# Weakly coupled spin-1/2 chains: notes in the margin of chain mean-field theory

**Conventions.** The Hamiltonian is

$$H=J\sum_{n,r}\mathbf S_{n,r}\cdot\mathbf S_{n+1,r}+J'\sum_{n,\langle r r'\rangle}\mathbf S_{n,r}\cdot\mathbf S_{n,r'},\qquad J>0,\quad |J'|\ll J .$$

Here $n$ counts sites along a chain and $r$ labels the chains. Each bond is counted once. The chains stand side by side on a square array, so each site has $z=4$ neighbours in other chains; this geometry is an assumed feature of the model. Spins have no dimension, $S^z=\pm\tfrac12$, and $\hbar$ and the lattice spacing are 1. A staggered field $h$ is an energy and enters one chain as $-h\sum_n(-1)^nS^z_n$. The staggered magnetization $m=(-1)^n\langle S^z_n\rangle$ is counted per site, and $\chi(T)=\partial m/\partial h$ at $h=0$ is the static susceptibility of a single chain at wave vector $\pi$.

## 1. "Each chain sees a field $z|J'|m$"

**Problem.** Derive the field for both signs of $J'$, and find the constant that the decoupling leaves behind.

**Solution.** Write each spin on an interchain bond as its mean plus a fluctuation, and drop the product of two fluctuations:

$$\mathbf S\cdot\mathbf S'\to\mathbf S\cdot\langle\mathbf S'\rangle+\langle\mathbf S\rangle\cdot\mathbf S'-\langle\mathbf S\rangle\cdot\langle\mathbf S'\rangle .$$

The intrachain term is kept in full. Let the order be $\langle S^z_{n,r}\rangle=(-1)^n\eta_r m$ with $\eta_r=\pm1$. For $J'<0$ all $\eta_r$ are equal. For $J'>0$ they alternate from chain to chain, which the square array permits. In both cases $J'\eta_r\eta_{r'}=-|J'|$ on every interchain bond. The $z$ neighbours of a site therefore add up to

$$-z|J'|m\,\eta_r(-1)^nS^z_{n,r},\qquad\text{so}\qquad h=z|J'|m .$$

The sign of $J'$ decides the pattern $\eta_r$ and drops out of $h$.

The last term of the decoupling gives $+|J'|m^2$ per bond. There are $z/2$ interchain bonds per site, so the energy per site is

$$\varepsilon(m)=e(z|J'|m)+\tfrac12z|J'|m^2 ,$$

where $e(h)$ is the ground-state energy per site of one chain in the field $h$. Since $e'(h)=-m_{\rm chain}(h)$, the condition $\varepsilon'(m)=0$ reads $m=m_{\rm chain}(z|J'|m)$. The field carries the full $z$ and the constant carries $z/2$; with these two factors, stationarity and self-consistency are the same statement.

## 2. "Order sets in when $z|J'|\chi=1$"

**Problem.** Obtain the condition from the response of the paramagnet, and check the normalization of $\chi$ on free spins.

**Solution.** Apply a small external staggered field $h_0$ with the pattern $\eta_r$. Each chain responds to the sum of $h_0$ and the field of its neighbours:

$$m=\chi\,(h_0+z|J'|m)\quad\Rightarrow\quad m=\frac{\chi}{1-z|J'|\chi}\,h_0 .$$

If $\chi$ grows on cooling, the response diverges when $z|J'|\chi(T_N)=1$. For a continuous transition this is the ordering temperature.

The $\chi$ in this condition is the response of $S^z$ to an energy $h$, so it contains no factor $g^2\mu_B^2$ and no sum over three components. A free spin shows the normalization: $m=\tfrac12\tanh(h/2k_BT)$ gives $\chi=1/(4k_BT)$. If the chains were replaced by free spins, the condition would be $k_BT_N=z|J'|/4$, which is $k_BT_N=|J'|$ for $z=4$. Whatever the chain does beyond this is measured by the number $4k_BT\chi$.

## 3. "The susceptibility of the chain goes as $1/T$, up to a logarithm"

**Problem.** Take the staggered part of the zero-temperature correlation as $\langle S^z(x,\tau)S^z(0,0)\rangle=(-1)^xA/r$ with $r=\sqrt{x^2+v^2\tau^2}$ and imaginary time $\tau$. Find $\chi(T)$ for $k_BT\ll J$.

**Solution.** Conformal invariance gives the correlation at temperature $T$ through the replacement

$$r\to\frac{v}{\pi k_BT}\left|\sinh\frac{\pi k_BT(x+iv\tau)}{v}\right| .$$

The static susceptibility is the integral of the staggered correlation over $x$ and over $0<\tau<1/k_BT$. Set $u=\pi k_BTx/v$ and $w=\pi k_BT\tau$. Then $dx\,d\tau=v\,du\,dw/(\pi k_BT)^2$, and the velocity cancels:

$$\chi=\frac{A}{\pi k_BT}\,I,\qquad I=\int_{-\infty}^{\infty}\!du\int_0^{\pi}\!\frac{dw}{\sqrt{\sinh^2u+\sin^2w}} .$$

Because $\sinh^2u+\sin^2w=\cosh^2u-\cos^2w$, the inner integral is $2k\,K(k)$ with modulus $k=1/\cosh u$ and $K$ the complete elliptic integral of the first kind. With $|du|=dk/(k\sqrt{1-k^2})$ and both signs of $u$,

$$I=4\int_0^1\frac{K(k)\,dk}{\sqrt{1-k^2}}=\pi^2\sum_{n=0}^{\infty}\left[\frac{(1/2)_n}{n!}\right]^3=\frac{\pi^3}{\Gamma(3/4)^4} .$$

The sum follows from the power series of $K$, integrated term by term, and Dixon's theorem evaluates it. Hence

$$\chi=\frac{\pi^2}{\Gamma(3/4)^4}\,\frac{A}{k_BT} .$$

The logarithm sits in $A$. For the nearest-neighbour Heisenberg chain a marginally irrelevant operator makes the amplitude drift with distance; its asymptotic form is $A(r)=(2\pi)^{-3/2}\sqrt{\ln(r/r_0)}$ (Affleck, 1998). Taking the slow logarithm out of the integral at the thermal length gives $\chi=c_0\sqrt{\ln(T_0/T)}/k_BT$, with $c_0=$ 0.278.

For finite temperatures the following notes use the same form with two assumed parameters,

$$\chi(T)=\frac{C}{k_BT}\sqrt{\ln\frac{\Lambda J}{k_BT}},$$

where $C=$ 0.32 and $\Lambda=$ 5.8. Since $C>c_0$, the ratio of this form to the asymptotic law tends to $C/c_0$, and not to 1, as $T\to0$. The form is therefore a parametrization for a finite range of temperature, and $C$ and $\Lambda$ belong together as a pair.

## 4. "Hence the interchain coupling follows from $T_N$"

**Problem.** Solve the ordering condition for $|J'|$ and for $T_N$. How strongly does $|J'|$ depend on $J$ when $T_N$ is fixed?

**Solution.** Write $\ell=\ln(\Lambda J/k_BT_N)$. The condition $z|J'|\chi(T_N)=1$ gives at once

$$|J'|=\frac{k_BT_N}{zC\sqrt{\ell}} ,$$

with $zC=$ 1.28 for four neighbours.

The other direction needs one more step, because $T_N$ also stands inside the logarithm. Insert $k_BT_N=\Lambda Je^{-\ell}$ and square:

$$\ell\,e^{2\ell}=\left(\frac{\Lambda J}{zC|J'|}\right)^2\quad\Rightarrow\quad k_BT_N=\Lambda J\exp\left[-\tfrac12W\!\left(\frac{2\Lambda^2J^2}{z^2C^2J'^2}\right)\right],$$

where $W$ is the principal branch of the Lambert function. On $0<k_BT<\Lambda J$ the parametrized $\chi$ falls monotonically from infinity to zero, so for a given $J'$ the condition has one solution in that interval.

At fixed $T_N$ the intrachain exchange enters $|J'|$ through $\ell$ alone:

$$\frac{\partial\ln|J'|}{\partial\ln J}=-\frac{1}{2\ell} .$$

A large $\ell$ thus makes $|J'|$ insensitive to an error in $J$.

## 5. "With $m\propto h^{1/3}$ the moment goes as the square root of $|J'|/J$"

**Problem.** Explain the exponent $1/3$, solve the self-consistency at $T=0$, and show that the ordered solution lies below the one with $m=0$.

**Solution.** The correlation of the staggered magnetization falls as $1/r$, so this operator has scaling dimension $\tfrac12$. In two space-time dimensions its conjugate field has dimension $2-\tfrac12=\tfrac32$. A length $\xi$ produced by the field scales as $\xi\propto h^{-2/3}$, and

$$m\propto\xi^{-1/2}\propto h^{1/3} .$$

The linear response of note 2 does not apply here, since $\chi$ diverges as $T\to0$. With the logarithm frozen to a constant, write $m=a\,(h/J)^{1/3}$, where $a=$ 0.64 is an assumed parameter of the model. Inserting $h=z|J'|m$ and dividing by $m^{1/3}$ gives $m^{2/3}=a\,(z|J'|/J)^{1/3}$, so

$$m_0=B\sqrt{\frac{|J'|}{J}},\qquad B=\sqrt z\,a^{3/2} .$$

For $z=4$ the coefficient is $B=$ 1.02. The exponent changes from $1/3$ to $1/2$ because the field is itself proportional to $m$.

Integrating $e'(h)=-m$ gives the field-induced energy $e(h)-e(0)=-\tfrac34hm$. With the constant of note 1, which equals $+\tfrac12hm$, the ordered state has

$$\varepsilon(m_0)-\varepsilon(0)=-\tfrac14z|J'|m_0^2<0 .$$

The ordered solution is the lower one for any $J'\neq0$ within these premises.

## 6. "The coefficient is a number"

**Problem.** Relate $a$ to the correlation amplitude $A$ of note 3. Which frozen logarithm does the assumed $a$ stand for?

**Solution.** At low energy the chain in a staggered field is a sine-Gordon model. Let $\mathcal C$ be its cosine operator, normalized to $\langle\mathcal C\,\mathcal C\rangle=1/(2r)$ without the field. The staggered magnetization is then $\sqrt{2A}\,\mathcal C$, which reproduces $A/r$. With $y=v\tau$ the field adds $-2\mu\int dx\,dy\,\mathcal C$ to the action, where

$$\mu=\frac hv\sqrt{\frac A2},\qquad v=\frac{\pi J}{2} .$$

The velocity is that of des Cloizeaux and Pearson. For a cosine of dimension $\tfrac12$, Zamolodchikov's relation between the coupling and the soliton mass $M$ (an inverse length), together with the energy density $f$, reads

$$\mu=\frac{\Gamma(1/4)}{\pi\,\Gamma(3/4)}\left[\frac{\sqrt\pi\,\Gamma(2/3)}{2\,\Gamma(1/6)}M\right]^{3/2},\qquad f=-\frac{M^2}{4\sqrt3} .$$

Solve the first relation as $M=\lambda\mu^{2/3}$. The energy per site is $vf$, and $m=-\partial(vf)/\partial h$ gives

$$a=G\,A^{2/3},\qquad G=\frac{\lambda^2}{3\sqrt3}\left(\frac2\pi\right)^{1/3}2^{-2/3} .$$

The numbers are $\lambda=$ 4.83 and $G=$ 2.43. Because $m_0\propto a^{3/2}$, the moment is linear in the amplitude:

$$m_0=\sqrt z\,G^{3/2}A\,\sqrt{|J'|/J} .$$

The assumed $a$ corresponds to $A=$ 0.135. Compared with the asymptotic $A=(2\pi)^{-3/2}\sqrt{\ln(r/r_0)}$, this freezes the logarithm at $\ln(r/r_0)=$ 4.53. The coefficient $B$ is thus a number once a scale for the logarithm has been chosen, and note 9 shows what another choice does.

## 7. "The mass is of order $J'$"

**Problem.** Each chain acquires a gap $\Delta=vM$ in the field of its neighbours. Express $\Delta$ through $J'$ without using $A$.

**Solution.** The energy per site is $-\Delta^2/(4\sqrt3\,v)$ and scales as $h^{4/3}$. Therefore $hm=\tfrac43\,\Delta^2/(4\sqrt3\,v)$, or

$$\Delta^2=3\sqrt3\,v\,hm .$$

Now insert $v=\pi J/2$, $h=z|J'|m_0$ and $m_0^2=B^2|J'|/J$. The intrachain exchange cancels:

$$\Delta=B\sqrt{\frac{3\sqrt3\,\pi z}{2}}\;|J'| .$$

For $z=4$ and the $B$ of note 5 this is $\Delta/|J'|=$ 5.85. The field itself is much weaker in its scaling, $h\propto|J'|^{3/2}J^{-1/2}$; the power $2/3$ in $\Delta\propto h^{2/3}J^{1/3}$ brings the mass back to first order in $J'$.

## 8. "There is a longitudinal mode"

**Problem.** The ordered state breaks a continuous symmetry, yet each chain has a gap. Recover the gapless spin waves and find the energy of the oscillation of the moment's length.

**Solution.** Let a small modulation of the order have interchain wave vector $\mathbf q$, measured from the ordering vector. The neighbours then feed back the field $z|J'|\gamma_{\mathbf q}\,\delta m$ with $\gamma_{\mathbf q}=\tfrac12(\cos q_a+\cos q_b)$. A mode exists where

$$1=z|J'|\gamma_{\mathbf q}\,\chi(\omega),\qquad z|J'|=\frac{h}{m} .$$

Here $\chi(\omega)$ is the response of a chain in its mean field. Coupling through the uniform magnetization is left out.

*Static values.* Tilt the field by a small angle. The chain is isotropic, so $m$ turns with the field and $\chi_\perp(0)=m/h$. Lengthening the field gives $\chi_\parallel(0)=dm/dh=m/(3h)$. The factor 3 is the exponent of note 5.

*Poles.* The sine-Gordon model of note 6 has a soliton and an antisoliton of gap $\Delta$, and breathers of gap $2\Delta\sin(n\pi/6)$ with $n=1,2$. The transverse components of the staggered magnetization create the solitons. The longitudinal component is the cosine, which is even in the boson field and couples to the second breather, of gap $\sqrt3\,\Delta$. As a premise, let one pole carry the whole static response in each channel:

$$\chi_\perp(\omega)=\frac mh\,\frac{\Delta^2}{\Delta^2-\omega^2},\qquad \chi_\parallel(\omega)=\frac{m}{3h}\,\frac{3\Delta^2}{3\Delta^2-\omega^2} .$$

*Modes.* The condition gives

$$\omega_\perp^2=\Delta^2(1-\gamma_{\mathbf q}),\qquad \omega_\parallel^2=\Delta^2(3-\gamma_{\mathbf q}) .$$

At $\mathbf q=0$ the transverse gap closes, as Goldstone's theorem requires, and the interchain coupling that opened the gap in the single chain has removed it again. For small $q$ along one array axis, $1-\gamma_{\mathbf q}\approx q^2/4$, so the spin waves run across the chains with velocity $\Delta/2$ in units of the interchain spacing.

The longitudinal mode stays gapped. Its lowest energy is $\sqrt2\,\Delta$ at $\mathbf q=0$, which coincides with the highest transverse energy, reached at $\gamma_{\mathbf q}=-1$. Both scale with $J'$. Since $z|J'|\chi_\parallel(0)=\tfrac13<1$, the length of the moment is stable against static changes.

The transverse branch climbs from zero and ends at the energy where the longitudinal branch begins, so the two ranges touch at $\sqrt2\,\Delta$ without overlapping. Plotted are both mode energies in units of $\Delta$ along the diagonal $q_a=q_b$, where $\gamma_{\mathbf q}$ runs from $1$ to $-1$, with the wave vector along the chain held at $\pi$.

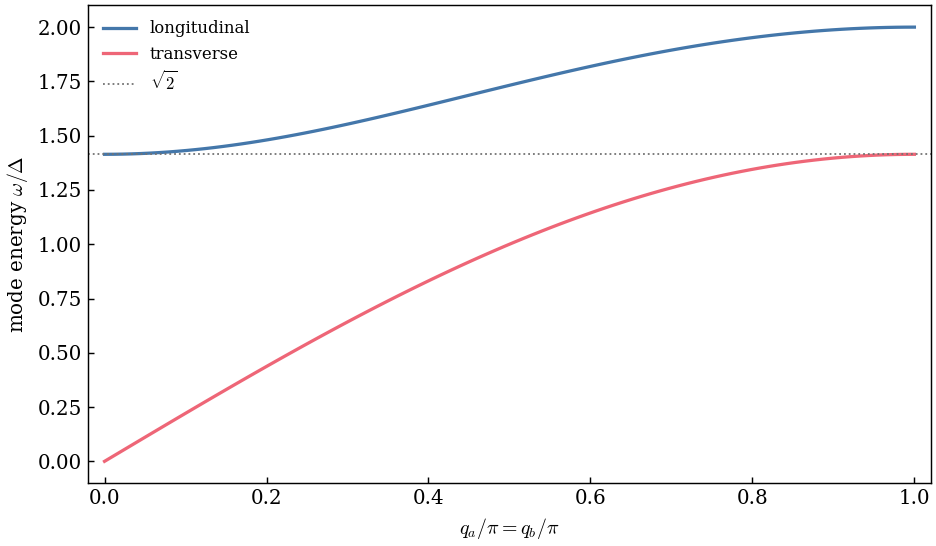

## 9. The chain applied: a model for Ca₂CuO₃

**Problem.** A model magnet with the Hamiltonian above stands for Ca₂CuO₃. Its ordering temperature is set to 10 K. Its intrachain exchange is assumed to be $J/k_B=$ 2000 K, and its $g$ factor is assumed to be 2. Find the interchain coupling, the ordered moment and the mode energies.

**Solution.** The logarithm of note 4 is $\ell=$ 7.06, with square root 2.66. This gives

$$|J'|=\frac{k_BT_N}{zC\sqrt\ell},$$

so that $|J'|/k_B=$ 2.94 K, or $|J'|=$ 0.253 meV. The ratio $|J'|/J$ is 0.00147. Free spins would need $|J'|=k_BT_N$ according to note 2; the chain correlations lower the required coupling by the factor $4k_BT_N\chi(T_N)=$ 3.40.

Note 5 gives $m_0=$ 0.0393, to be compared with $\tfrac12$ for a fully aligned spin. The ordered moment is $gm_0\mu_B$, which is 0.0785 $\mu_B$.

Note 7 gives the chain gap $\Delta=$ 1.48 meV, and note 8 places the longitudinal mode at $\sqrt2\,\Delta=$ 2.10 meV at the ordering vector. The transverse modes fill the range from zero to that same energy at wave vector $\pi$ along the chain.

*Dependence on the assumed exchange.* With $T_N$ held fixed:

| $J/k_B$ (K) | $\lvert J'\rvert/k_B$ (K) | $m_0$ | $\sqrt2\,\Delta$ (meV) |
|---|---|---|---|
| 1000 | 3.10 | 0.0570 | 2.21 |
| 2000 | 2.94 | 0.0393 | 2.10 |
| 4000 | 2.81 | 0.0271 | 2.00 |

From the first row to the last, $J$ grows fourfold. The coupling falls by a factor of 1.10, as the derivative $-1/(2\ell)$ leads one to expect, while the moment falls by a factor of 2.10, because $J$ also stands in the denominator of $|J'|/J$. The ordering temperature thus fixes $J'$ and the mode energies well in this model, and the moment carries the uncertainty of $J$.

*Dependence on the frozen logarithm.* The susceptibility at $T_N$ contains an amplitude of its own. Equating the two forms of $\chi$ in note 3 gives

$$A=\frac{\Gamma(3/4)^4}{\pi^2}\,C\sqrt\ell ,$$

which is 0.194, larger than the value 0.135 behind the assumed $a$. If the logarithm is frozen at this value instead, then $m_0$ and $\Delta$, both linear in $A$ at fixed $J'$, rise by the factor 1.44. The moment becomes 0.0564 and the longitudinal mode moves to 3.01 meV. The coupling $|J'|$ does not change, since it follows from $\chi(T_N)$ alone.